# Appendix: Charge-number variance of a carbon particle in an argon plasma

## Problem

A spherical carbon particle of diameter $d=$ 1000 nm floats in an argon plasma. The data are:

| Quantity | Value |
|---|---|
| Electron temperature, $kT_e$ | 1 eV |
| Ion temperature, $T_i$ | 300 K |
| Mass of the singly charged argon ion, $m_i$ | 39.95 amu |
| Electron and ion densities far from the particle | equal, $n_e=n_i=n$ |

The model rests on these premises:

- Electrons and ions are Maxwellian far from the particle, without drift, and reach it without collisions.
- Orbital-motion-limited (OML) collection holds: an orbit that energy and angular momentum allow to reach the surface does reach it.
- Each electron that arrives is absorbed, and each ion that arrives is neutralised. The particle emits no electrons.
- The surface is an equipotential, and the particle has the capacitance $4\pi\epsilon_0 a$ of an isolated sphere of radius $a=d/2$.

Find (a) the mean number $\bar z$ of surplus electrons, (b) the variance of this number in the linear-noise approximation, and (c) the variance that follows from the same capture rates without linearisation.

**Conventions.** The elementary charge $e$ is positive. The particle charge is $-ze$ with $z>0$, and its surface potential $\phi$ is negative relative to the distant plasma. Currents are written as capture rates, in particles per second.

## Solution

### 1. Potential in reduced form

The surface potential is $\phi=-ze/(4\pi\epsilon_0 a)$. Define

$$
y=\frac{e|\phi|}{kT_e}=\frac{z}{H},\qquad H=\frac{4\pi\epsilon_0 a\,kT_e}{e^2},\qquad r=\frac{T_e}{T_i}.
$$

With $e^2/(4\pi\epsilon_0)=$ 1.440 eV nm and $a=$ 500 nm,

$$
H=\frac{(500\ \text{nm})(1\ \text{eV})}{1.440\ \text{eV nm}}=347.2.
$$

The ion thermal energy is $kT_i=$ 25.85 meV, so $r=$ 38.68. Both $H$ and $r$ are pure numbers.

### 2. Capture rates

An ion with energy $E$ and speed $v$ far away has speed $v_s$ at the surface. For a grazing orbit with impact parameter $b$, conservation of angular momentum and energy gives

$$
bv=av_s,\qquad \tfrac12 m_iv_s^2=E+e|\phi| .
$$

The ion cross-section is therefore $\pi b^2=\pi a^2(1+e|\phi|/E)$. For electrons the sign of the potential energy is reversed: the cross-section is $\pi a^2(1-e|\phi|/E)$ for $E>e|\phi|$ and zero below.

For a Maxwellian species with mean speed $\bar v=\sqrt{8kT/(\pi m)}$, the average of cross-section times speed is

$$
\langle\sigma v\rangle=\bar v\int_0^\infty \sigma(\varepsilon)\,\varepsilon e^{-\varepsilon}\,d\varepsilon,\qquad \varepsilon=\frac{E}{kT}.
$$

For ions $e|\phi|/(kT_i)=ry$. The two rates are

$$
G(z)=\pi a^2n\bar v_e\int_y^\infty(\varepsilon-y)e^{-\varepsilon}d\varepsilon=\pi a^2n\bar v_e\,e^{-y},
$$

$$
L(z)=\pi a^2n\bar v_i\int_0^\infty(\varepsilon+ry)e^{-\varepsilon}d\varepsilon=\pi a^2n\bar v_i\,(1+ry).
$$

Electron capture, at rate $G$, raises $z$ by one. Ion capture, at rate $L$, lowers it by one. Each prefactor has the unit m² · m⁻³ · m s⁻¹ = s⁻¹.

### 3. Mean charge

The balance point $\bar z$ satisfies $G(\bar z)=L(\bar z)$. The density and the area cancel:

$$
e^{-y}=\mu(1+ry),\qquad \mu=\frac{\bar v_i}{\bar v_e}.
$$

The left side falls with $y$ and the right side rises, so there is one root for $y>0$ when $\mu<1$. In terms of the principal Lambert function $W$, it is

$$
y=W\!\left(\frac{e^{1/r}}{\mu r}\right)-\frac1r .
$$

The mean speeds are $\bar v_e=$ 6.69 × 10⁵ m/s and $\bar v_i=$ 399 m/s, which give $\mu=$ 5.96 × 10⁻⁴. The root is $y=$ 2.749. Hence

$$
\phi=-\frac{kT_e}{e}\,y=-2.75\ \text{V},\qquad \bar z=Hy=954.7.
$$

To the order of the linear-noise approximation, $\bar z$ is also the mean of $z$, as the next step shows.

### 4. Linear-noise variance

Let $P_z$ be the probability of finding $z$ surplus electrons. Single captures give the master equation

$$
\frac{dP_z}{dt}=G(z-1)P_{z-1}+L(z+1)P_{z+1}-[G(z)+L(z)]P_z .
$$

Write $\delta=z-\bar z$. One capture changes $\delta^2$ by $+2\delta+1$ for an electron and by $-2\delta+1$ for an ion. The moments therefore obey

$$
\frac{d\langle\delta\rangle}{dt}=\langle G-L\rangle,\qquad
\frac{d\langle\delta^2\rangle}{dt}=2\langle\delta(G-L)\rangle+\langle G+L\rangle .
$$

Now expand the rates about $\bar z$. In the drift, keep the first-order term, $G-L\simeq-\kappa\delta$. In the noise term, $G+L\simeq 2J+c\,\delta$, where $J=G(\bar z)=L(\bar z)$ and $c$ is a constant. The first stationary equation gives $\langle\delta\rangle=0$, so the term in $c$ drops out. The second gives

$$
0=-2\kappa\,\mathrm{var}(z)+2J\quad\Rightarrow\quad \mathrm{var}(z)=\frac{J}{\kappa}.
$$

Since $dy/dz=1/H$, the derivatives at the balance point are

$$
\frac{dG}{dz}=-\frac{J}{H},\qquad \frac{dL}{dz}=\frac{J}{H}\,\frac{r}{1+ry}.
$$

The restoring rate is

$$
\kappa=\frac{dL}{dz}-\frac{dG}{dz}=\frac{J}{H}\left(1+\frac{r}{1+ry}\right),
$$

and the variance follows:

$$
\boxed{\mathrm{var}(z)=H\,\frac{1+ry}{1+r+ry}}
$$

With $ry=$ 106.4,

$$
\mathrm{var}(z)=347.2\times\frac{107.4}{146.0}=255.3.
$$

The standard deviation is $\sigma_z=$ 16.0 electrons, or 1.67 % of the mean charge. The corresponding standard deviation of the surface potential is

$$
\sigma_\phi=\frac{kT_e}{e}\,\frac{\sigma_z}{H}=46.0\ \text{mV}.
$$

In the bracket of $\kappa$, the 1 comes from the electrons and $r/(1+ry)=$ 0.360 comes from the ions. Both captures oppose a deviation: a surplus of negative charge repels electrons and attracts ions. The ion term reduces the variance below $H$.

### 5. Variance without linearisation

In a stationary one-step process with closed ends, the probability flow between neighbouring states vanishes:

$$
G(z-1)P_{z-1}=L(z)P_z .
$$

Repeated use of this relation, with $L(z)\propto 1+rz/H$, gives

$$
P_z\propto\frac{1}{\Gamma(z+1+H/r)}\left(\frac{H}{\mu r}\right)^{z}\exp\!\left[-\frac{z(z-1)}{2H}\right].
$$

Close the chain at 120 charges on either side of $z=$ 954. All its states then have $z>0$, as the rates require, and each end state has a probability below one part in a billion. Direct summation gives

| Quantity | Linear noise | Sum over $P_z$ |
|---|---|---|
| Mean of $z$ | 954.70 | 954.97 |
| Variance of $z$ | 255.26 | 255.29 |

The two variances agree to within one per cent.

The stationary distribution and the linear-noise Gaussian nearly coincide, while a Gaussian of variance $H$, which would follow from the electron term of $\kappa$ alone, is visibly wider. Each curve is plotted against $z$ and divided by its value at $\bar z$, with $P_z$ continued between the integers by its gamma function. The particle diameter is 1000 nm, the electron temperature 1 eV and the ion temperature 300 K.

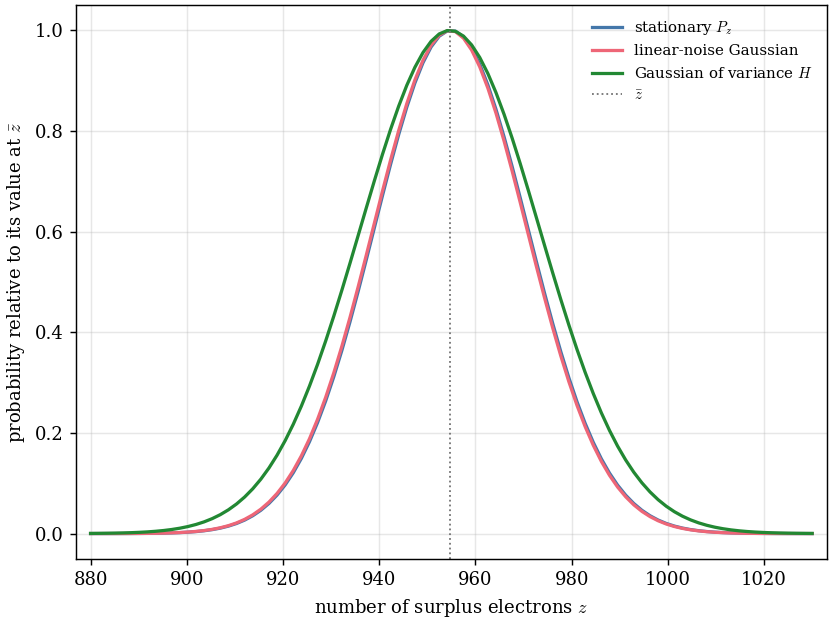

**Answer.** (a) $\bar z=$ 955 surplus electrons. (b) $\mathrm{var}(z)=$ 255, so $\sigma_z=$ 16.0. (c) The sum over the stationary distribution gives a variance of 255.